Question: Why does an open base lower the breakdown voltage of a transistor?

I am working with a model npn SiGe HBT of common-emitter current gain β = 500. With the emitter open, I assume that its collector–base junction breaks down at BV_CBO = 6 V, and I assume a Miller exponent n = 5. The textbook formula for the open-base case is BV_CEO = BV_CBO (1 − α)^(1/n). Is there a very small model in which this comes out exactly, so that I can see what runs away? And why does a current-dependent β produce snapback?

Answer:

Two kinds of event are enough, and the breakdown condition is the vanishing of a 2×2 determinant.

**Conventions and premises**

V is the reverse voltage across the collector–base junction. The terminal voltage is V_CE = V + V_BE, and BV_CEO below is the limiting value of V. All currents are positive magnitudes in steady state.

Electrons and holes have the same ionisation probability per unit length, a(x), in the collector–base depletion layer. It depends on position and on V, but not on the current. No carriers recombine in that layer. Thermal generation there supplies a seed current I₀, independent of V.

**The two events**

E: an electron from the emitter enters the collector–base depletion layer.
P: an electron–hole pair is created inside that layer.

An E electron crosses the whole layer and creates on average u = ∫a(x)dx new pairs. A pair born at some point inside does the same: its electron covers the path to one edge, its hole the path to the other, and together they cover the layer once. So each P also creates u new pairs.

The hole of each pair is swept into the base. With the base terminal open, it must be consumed by the base current of the transistor, and this calls β electrons from the emitter to the collector junction. One generation therefore produces the next by

E′ = βP
P′ = uE + uP

or, acting on the column (E, P), by the matrix

K = [ 0  β ]
    [ u  u ]

**Closed solution**

Now let E and P denote the steady currents carried by these events. They obey

E = βP
P = I₀ + u(E + P)

Substituting the first into the second gives

P = I₀ / [1 − (1 + β)u]

The collector current is the injected electron current plus the current of the created pairs:

I_C = E + P = (1 + β)I₀ / [1 − (1 + β)u]

The denominator is det(1 − K). It vanishes at

u = 1/(1 + β)

Beyond this point the formula gives a negative P, so no steady state exists with these premises.

The growth factor per generation says the same thing. The eigenvalues of K obey λ² − uλ − βu = 0, and the larger one is

λ = [u + √(u² + 4βu)] / 2

It reaches 1 at u = 1/(1 + β). Below that, each generation is eventually smaller than the last and the chain dies out. Above it, the chain grows.

**Comparison with the general statement**

Open the emitter instead, so that E = 0. Then P = I₀ + uP, and the junction current is MI₀ with

M = 1/(1 − u)

Miller's law M = 1/[1 − (V/BV_CBO)^n] is thus the choice u = (V/BV_CBO)^n.

The general argument needs no picture of the ionisation events. With an open base, I_E = I_C. A current αI_C of electrons reaches the junction, the seed I₀ joins it, and both are multiplied by M:

I_C = M(αI_C + I₀), so I_C = MI₀/(1 − αM)

Here I₀ is I_CBO before multiplication. In the two-event model α = E/(E + P) = β/(1 + β). Inserting this and M = 1/(1 − u) turns the general formula into the closed solution above, term for term. The condition αM = 1 becomes u = 1 − α = 1/(1 + β), and Miller's law gives

BV_CEO = BV_CBO (1 − α)^(1/n) = BV_CBO (1 + β)^(−1/n)

**Numbers for the model HBT**

BV_CEO = 1.73 V, which is 0.288 of BV_CBO. The shorter form BV_CBO β^(−1/n) is higher by 0.040 percent.

On the way there:

V = 1 V: M = 1.0001, λ = 0.254, I_C/I₀ = 536
V = 1.5 V: M = 1.0010, λ = 0.699, I_C/I₀ = 981
V = 1.7 V: M = 1.0018, λ = 0.956, I_C/I₀ = 5880

At breakdown M is just 1.002. That suffices because M − 1 = 1/β: every 500 electrons entering the junction send one hole into the base, and that hole calls in the next 500 electrons. The junction by itself would need u = 1 to run away. The transistor closes the loop at u = 1/(1 + β).

**Where snapback comes from**

Solve the steady equations for u at a given electron current E. With constant β,

u = (1 − βI₀/E)/(1 + β)

This rises steadily with E towards 1/(1 + β). The voltage rises with it, so there is no snapback.

Now let the base consume holes in two ways, one proportional to E and one proportional to √E:

P = [E + √(I_k E)]/β_m

The gain E/P = β_m/[1 + √(I_k/E)] then rises with current towards β_m, which I set to 500. Take assumed values I₀ = 1 pA and I_k = 100 nA; at E = I_k the gain is half of β_m. With x = √(E/I_k) and g = β_m I₀/I_k, the steady equations give

u = (x² + x − g) / [(1 + β_m)x² + x]

The derivative du/dx has the sign of g + 2(1 + β_m)gx − β_m x². It is positive at small x and changes sign once, at

x_t = [(1 + β_m)g + √((1 + β_m)²g² + β_m g)] / β_m

So V climbs to a maximum and then falls while the current continues to rise. That is snapback. For the model device the turning point lies at V = 3.67 V and I_C = 14.2 pA. At large current u tends to 1/(1 + β_m), and V falls towards the BV_CEO of 1.73 V found above.

The collector–base voltage V is plotted against the electron current E for the current-dependent gain, with β_m = 500, I₀ = 1 pA, I_k = 100 nA, BV_CBO = 6 V and n = 5 held fixed. It rises to its maximum at E = 12.0 pA, then falls towards BV_CEO as the current continues to grow.

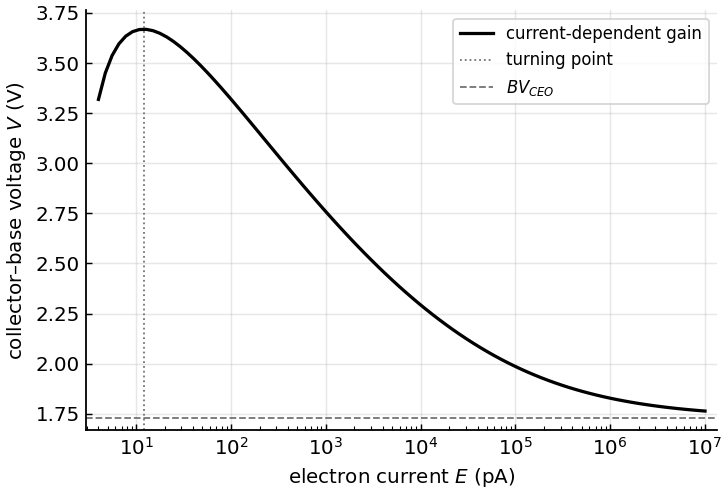

The turning point obeys the same determinant condition, but with the incremental gain. Varying P = I₀ + u(E + P) at fixed u gives

u(1 + dE/dP) = 1

Here dE/dP = 2β_m x/(1 + 2x), which is 10.7 at the turning point. A small gain needs a large u, hence a high voltage. Once the current has raised the gain, a smaller u sustains it.

**Does the terminal voltage snap back too?**

V_BE rises with current, so this needs a check. Take E ∝ exp(qV_BE/kT) at T = 300 K, and raise E from the turning point to 0.01 mA. V falls by 1.90 V while V_BE rises by 0.353 V. V_CE therefore falls by 1.55 V, and the snapback appears at the terminals as well.